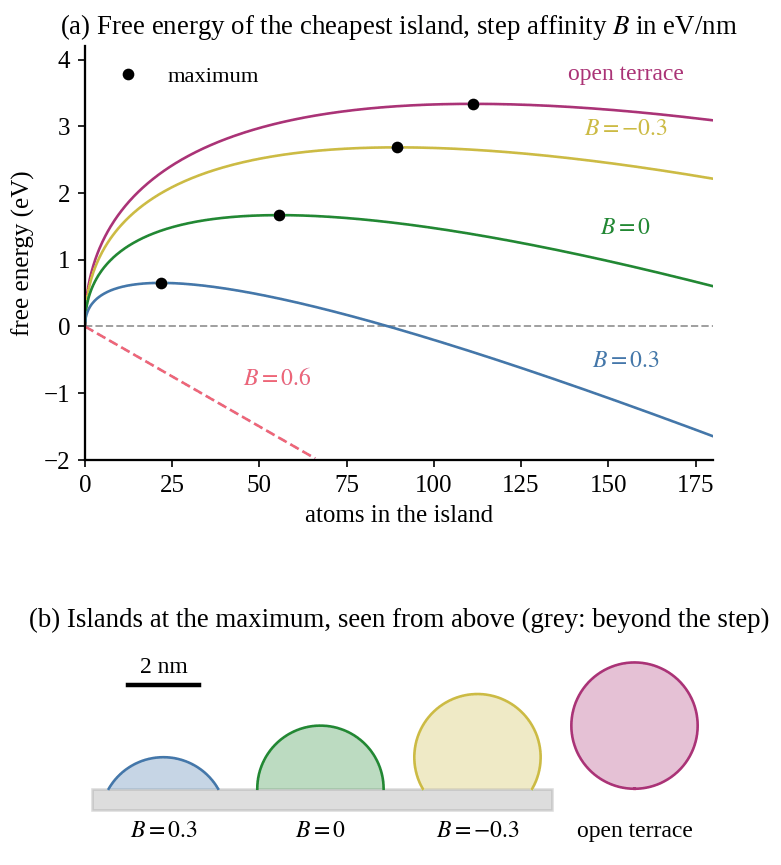

A nucleation figure often comes in two parts: energy curves, and drawings of the islands that matter. Here is how to read them together, so that a ruler laid on panel (b) checks energies read from panel (a).

The islands are one atom thick, growing on an oxide surface that has a straight step. The curves come from a continuum model with rough, assumed values for tellurium and an edge that costs the same in every direction. Real tellurium consists of chains, so its islands need not be this round.

**1. Find out what one curve holds fixed.**
Along a curve, only the number of atoms changes; at each size the island takes its cheapest shape. From curve to curve, the step affinity $B$ changes. This is the energy gained for each nanometre of contact between island and step, so a negative $B$ means that contact costs energy.

**2. Go to the dot.**
Left of the dot, an island lowers its free energy by losing atoms; right of it, by gaining them. The height of the dot is the nucleation barrier $G^*$, and its horizontal position is the size of the critical island. Panel (b) shows these same islands, in matching colours.

**3. Compare dots, and watch the units.**
Read the heights of the yellow and blue dots: about 2.7 and 0.65 eV. Between them, $B$ rises by 0.6 eV/nm. The barrier therefore falls, on average, by

$$\frac{2.7-0.65}{0.6}\ \frac{\text{eV}}{\text{eV/nm}} \approx 3.4\ \text{nm}.$$

An energy divided by an energy per length is a length. Which length?

**4. Look for it in the drawing.**
Use the 2 nm bar to measure the flat bases of the blue, green and yellow islands, where they touch the step. Two of the bases are equal and the third is longer. Your 3.4 nm lies between the two values, as an average over this range of $B$ should.

The rule behind this is

$$\frac{dG^*}{dB} = -b,$$

where $b$ is the contact length of the critical island, with the other energies held fixed.

**5. See why the island's change of shape doesn't spoil it.**
Freeze a critical island and raise $B$ by a tiny amount $\delta B$. Its energy drops by $b\,\delta B$, simply because $b$ nanometres of contact have each become more favourable. The critical island for the new $B$ has a slightly different size and shape, but this adds nothing to first order. At the dot the curve is level, so a small change of size costs nothing; the shape is already the cheapest, so a small change of shape costs nothing either. Only the direct effect of the contact survives.

This argument never used the roundness of the edge. It needs a contact energy proportional to length, and a critical island whose energy is stationary.

**6. Test the rule where the base changes quickly.**
The open terrace can stand in for $B=-0.6$ eV/nm: contact then costs as much as free edge, and the best island touches the step at no more than a point. From the yellow dot to the magenta one, the barrier rises by about 0.65 eV while $B$ falls by 0.3 eV/nm. That gives an average contact of about 2.2 nm, well below the yellow base. It has to be shorter, since the base shrinks to nothing on the way.

The same happens at the other end. Between $B=0.3$ and $B=0.6$ the blue barrier disappears, and the dashed line has no maximum left. It describes a long, thin strip along the step, without the cost of the strip's ends and first atoms.

**7. Use the ruler to judge an error.**
Suppose that $B=0.3$ eV/nm is uncertain by 0.01 eV/nm. Multiply that by the blue base: the barrier is uncertain by about 0.03 eV. At 400 K this is nearly one $kT$, enough to change the nucleation rate at the step by a factor of about 2.4. The wider the island's base, the more precisely you must know the affinity to predict how fast such islands form.